# Stefan time for squeezing an adhesive layer between wafers

A Newtonian layer that fills the gap between two rigid, parallel discs of radius $R$ and is pressed by a constant force $F$ thins from $h_0$ to $h<h_0$ in the time

$$t=\frac{3\pi\eta R^4}{4F}\left(\frac{1}{h^2}-\frac{1}{h_0^2}\right),$$

where $\eta$ is the shear viscosity. The derivation finds the flow for a given closing speed, integrates the pressure to obtain the force, and then integrates the resulting equation for the gap in time.

## Premises and conventions

Cylindrical coordinates $(r,z)$ are used, with the $z$ axis through the disc centres. The lower disc rests at $z=0$. The upper disc is at $z=h(t)$ and moves with velocity $dh/dt=-V$, so that $V>0$ means closing. The radial and axial velocities of the liquid are $u$ and $w$, and $p$ is its pressure.

1. The discs are rigid, circular, coaxial and parallel.
2. The liquid is incompressible and Newtonian, with a viscosity $\eta$ that is uniform and constant in time.
3. Inertia of the liquid and of the discs is neglected, and so is gravity. The liquid therefore obeys the Stokes equations, and the film force balances the applied force at each instant.
4. The liquid does not slip on either disc.
5. The gap is filled out to $r=R$ at all times. Liquid that passes the edge leaves the system and exerts no further force on the discs.
6. At the edge, the pressure on the disc surfaces equals the ambient pressure $p_a$. This condition stands in place of a detailed description of the free liquid surface.
7. The flow is axisymmetric without swirl, and the axial velocity does not depend on $r$, so $w=w(z,t)$.
8. $F$ is the constant closing force in excess of the force that the ambient pressure exerts on the outer face of the disc.

## The velocity field

For axisymmetric flow, incompressibility reads

$$\frac{1}{r}\frac{\partial (ru)}{\partial r}+\frac{\partial w}{\partial z}=0. \tag{1}$$

A prime denotes $\partial/\partial z$. Since $w$ does not depend on $r$, multiplying (1) by $r$ and integrating over $r$ gives $ru=-r^2w'/2+C(z,t)$. A finite velocity on the axis requires $C=0$, hence

$$u=-\frac{r}{2}\,w'(z,t). \tag{2}$$

The Stokes equations are

$$\frac{\partial p}{\partial r}=\eta\left[\frac{\partial}{\partial r}\left(\frac{1}{r}\frac{\partial (ru)}{\partial r}\right)+\frac{\partial^2u}{\partial z^2}\right],\qquad
\frac{\partial p}{\partial z}=\eta\left[\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial w}{\partial r}\right)+\frac{\partial^2w}{\partial z^2}\right]. \tag{3}$$

By (1), the inner expression $(1/r)\,\partial(ru)/\partial r$ equals $-w'$, which does not depend on $r$. The first term of the radial equation therefore vanishes. The first term of the axial equation vanishes because $\partial w/\partial r=0$. With (2), what remains is

$$\frac{\partial p}{\partial r}=-\frac{\eta r}{2}\,w''',\qquad \frac{\partial p}{\partial z}=\eta\,w''. \tag{4}$$

The mixed derivatives of $p$ must agree. Differentiating the second relation with respect to $r$ gives zero, and differentiating the first with respect to $z$ gives $-\eta r w''''/2$. Thus $w''''=0$, and $w$ is a cubic polynomial in $z$:

$$w=A+Bz+Cz^2+Dz^3,$$

where the coefficients may depend on time and $C$ now denotes a coefficient of this polynomial.

The discs are impermeable, so $w(0)=0$ and $w(h)=-V$. No slip means $u=0$ on both discs, which by (2) requires $w'(0)=w'(h)=0$. The conditions at $z=0$ give $A=B=0$. Those at $z=h$ give

$$Ch^2+Dh^3=-V,\qquad 2Ch+3Dh^2=0.$$

The second equation yields $C=-3Dh/2$. Inserting this in the first yields $Dh^3/2=V$, and then $C=-3V/h^2$. Therefore

$$w=-V\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right),\qquad u=\frac{3Vr}{h^3}\,z(h-z). \tag{5}$$

Volume conservation confirms the coefficient. The outflow through a cylinder of radius $r$ is

$$2\pi r\int_0^h u\,dz=\frac{6\pi Vr^2}{h^3}\cdot\frac{h^3}{6}=\pi r^2V,$$

which is the rate at which the upper disc sweeps out the volume inside that cylinder.

## The pressure and the force

With the axial velocity from (5), the relations (4) become

$$\frac{\partial p}{\partial r}=-\frac{6\eta Vr}{h^3},\qquad \frac{\partial p}{\partial z}=\eta w''.$$

Their common integral is $-3\eta Vr^2/h^3+\eta w'$ plus a quantity independent of position. On the discs $w'=0$, so premise 6 fixes that quantity, and

$$p=p_a+\frac{3\eta V}{h^3}\left(R^2-r^2\right)+\eta w'(z,t). \tag{6}$$

The normal stress in the liquid is $\sigma_{zz}=-p+2\eta w'$. At the upper disc $w'(h)=0$, so the liquid pushes the disc upward with the pressure $p$ alone. The ambient pressure on the outer face cancels the contribution of $p_a$. The force balance is then

$$F=\int_0^R\frac{3\eta V}{h^3}\left(R^2-r^2\right)2\pi r\,dr
=\frac{6\pi\eta V}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\eta R^4}{2h^3}\,V. \tag{7}$$

Eliminating $V$ between (6) and (7) gives the excess pressure on the discs,

$$p-p_a=\frac{2F}{\pi R^4}\left(R^2-r^2\right). \tag{8}$$

Its maximum, at the centre, is $2F/(\pi R^2)$, twice the mean load per area. Neither the viscosity nor the momentary thickness enters this distribution.

## The thinning time

With $V=-dh/dt$, equation (7) becomes the differential equation

$$\frac{dh}{dt}=-\frac{2F}{3\pi\eta R^4}\,h^3. \tag{9}$$

Because $F$, $\eta$ and $R$ are constant, the variables separate. Let $s$ denote the thickness as integration variable. Integration from the start, where the thickness is $h_0$, to the time $t$, where it is $h$, gives

$$t=\frac{3\pi\eta R^4}{2F}\int_h^{h_0}\frac{ds}{s^3}
=\frac{3\pi\eta R^4}{2F}\left[-\frac{1}{2s^2}\right]_h^{h_0}
=\frac{3\pi\eta R^4}{4F}\left(\frac{1}{h^2}-\frac{1}{h_0^2}\right). \tag{10}$$

This is the stated result. Solved for the thickness, it reads

$$h(t)=\frac{h_0}{\sqrt{1+\dfrac{4Fh_0^2}{3\pi\eta R^4}\,t}}. \tag{11}$$

Three consequences follow:

- The time is proportional to $\eta R^4/F$. At fixed force, viscosity and thicknesses, doubling the radius multiplies the time by 16. At fixed mean pressure $F/(\pi R^2)$ it multiplies the time by 4.
- The closing speed is proportional to $h^3$, so the motion slows as the layer thins.
- As $h\to0$, the time in (10) grows without bound. A constant finite force does not bring the discs into contact in finite time under these premises.

## Numerical illustration: a wafer pair with a thermoplastic adhesive

Two wafers of diameter 300 mm are modelled as rigid discs, so $R$ = 150 mm. They are pressed with $F$ = 10 kN. The thermoplastic layer is treated as a Newtonian liquid with an assumed viscosity of 100 Pa s at the bonding temperature. It is to thin from $h_0$ = 50 µm to $h$ = 40 µm.

The prefactor in (10) is

$$\frac{3\pi\eta R^4}{4F}=K,$$

with $K$ = 1.19 × 10⁻⁵ m² s. The difference of the inverse squares, $1/h^2-1/h_0^2$, is 2.25 × 10⁸ m⁻². Their product is the thinning time,

$t$ = 2680 s, or 44.7 minutes.

By (9), the closing speed falls from 5.24 nm/s at the start to 2.68 nm/s at the end. By (8), the excess pressure at the wafer centre stays at 2.83 × 10⁵ Pa throughout. These values belong to the model with the assumed viscosity; at the same load and thicknesses, the time scales in direct proportion to that viscosity.

How does the layer continue to thin if the force stays on after the target thickness is reached? The plot shows $h(t)$ from (11) for $F$ = 10 kN, $R$ = 150 mm, $\eta$ = 100 Pa s and $h_0$ = 50 µm, with the target thickness and the time at which it is reached marked. The curve flattens steadily, and the layer is down to half its initial thickness only after 1.43 × 10⁴ s.

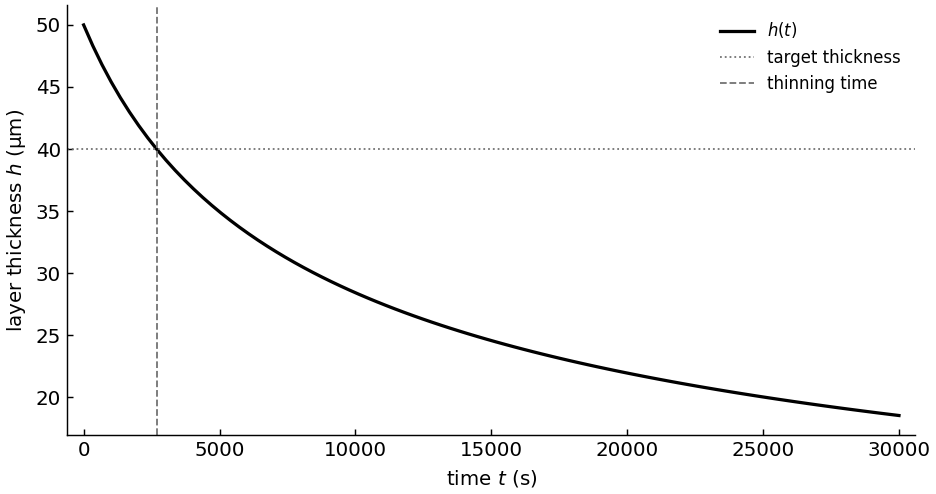

